# Where the Darwin field is good to 5%

A charge $q$ moves at constant velocity $v$. Its exact electric field at distance $R$ from its present position is compared here with the Darwin field, which keeps terms only through $v^2/c^2$. The yellow pair, at $v=0.8c$, separates enough to be read at the grid lines, to about $\pm0.01$.

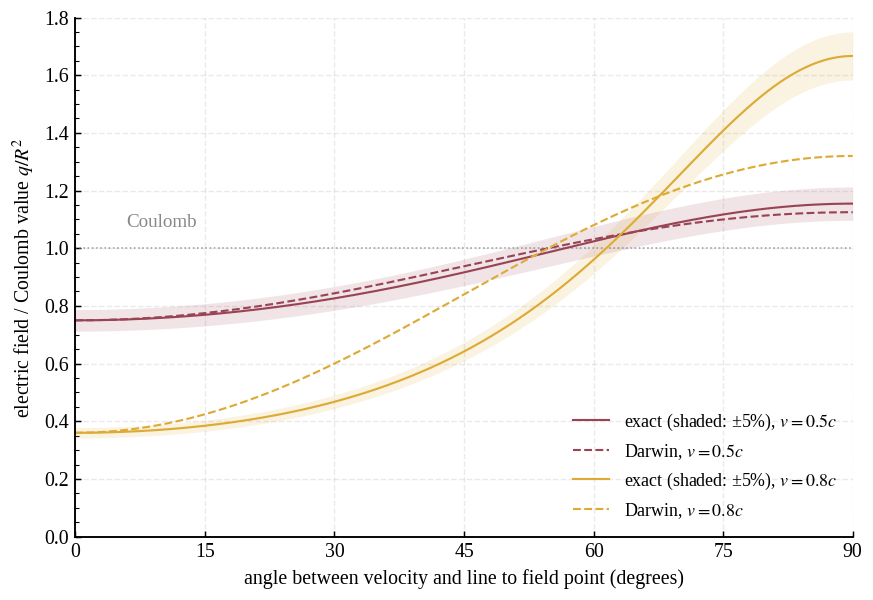

## Yellow curves, read by eye

| Angle | Exact (solid) | Darwin (dashed) | Darwin / exact |
|---:|---:|---:|---:|
| 0° | 0.36 | 0.36 | 1.0 |
| 30° | 0.47 | 0.60 | 1.3 |
| 45° | 0.64 | 0.84 | 1.3 |
| 75° | 1.41 | 1.26 | 0.9 |
| 90° | 1.67 | 1.32 | 0.8 |

## What the ratios add

The widest vertical gap is at 90°, but the larger fractional error is at 45°. There Darwin overstates the field by about 30%, against a shortfall of about 20% at 90°. The smaller gap counts for more because the field it distorts is so much weaker.

The perfect score at 0° says nothing about convergence. Straight ahead of the charge, both formulas reduce to $1-v^2/c^2$, at any speed. A numerical check made only on that axis would pass even where the expansion fails badly elsewhere. The broadside direction is a real test: the exact ratio to Coulomb is $1/\sqrt{1-v^2/c^2}$, and Darwin keeps only $1+v^2/2c^2$, the start of its series.

## The usable range

For a 5% tolerance, follow each dashed line against the band of its own colour:

- **$v=0.5c$:** the dark red line never leaves its band, so Darwin serves at every angle.
- **$v=0.8c$:** Darwin serves only within about 10° of the velocity, and again within about 3° of the angle where the two yellow curves cross. Find that angle on the figure: the second window is a change of sign in the error, with large errors on both sides.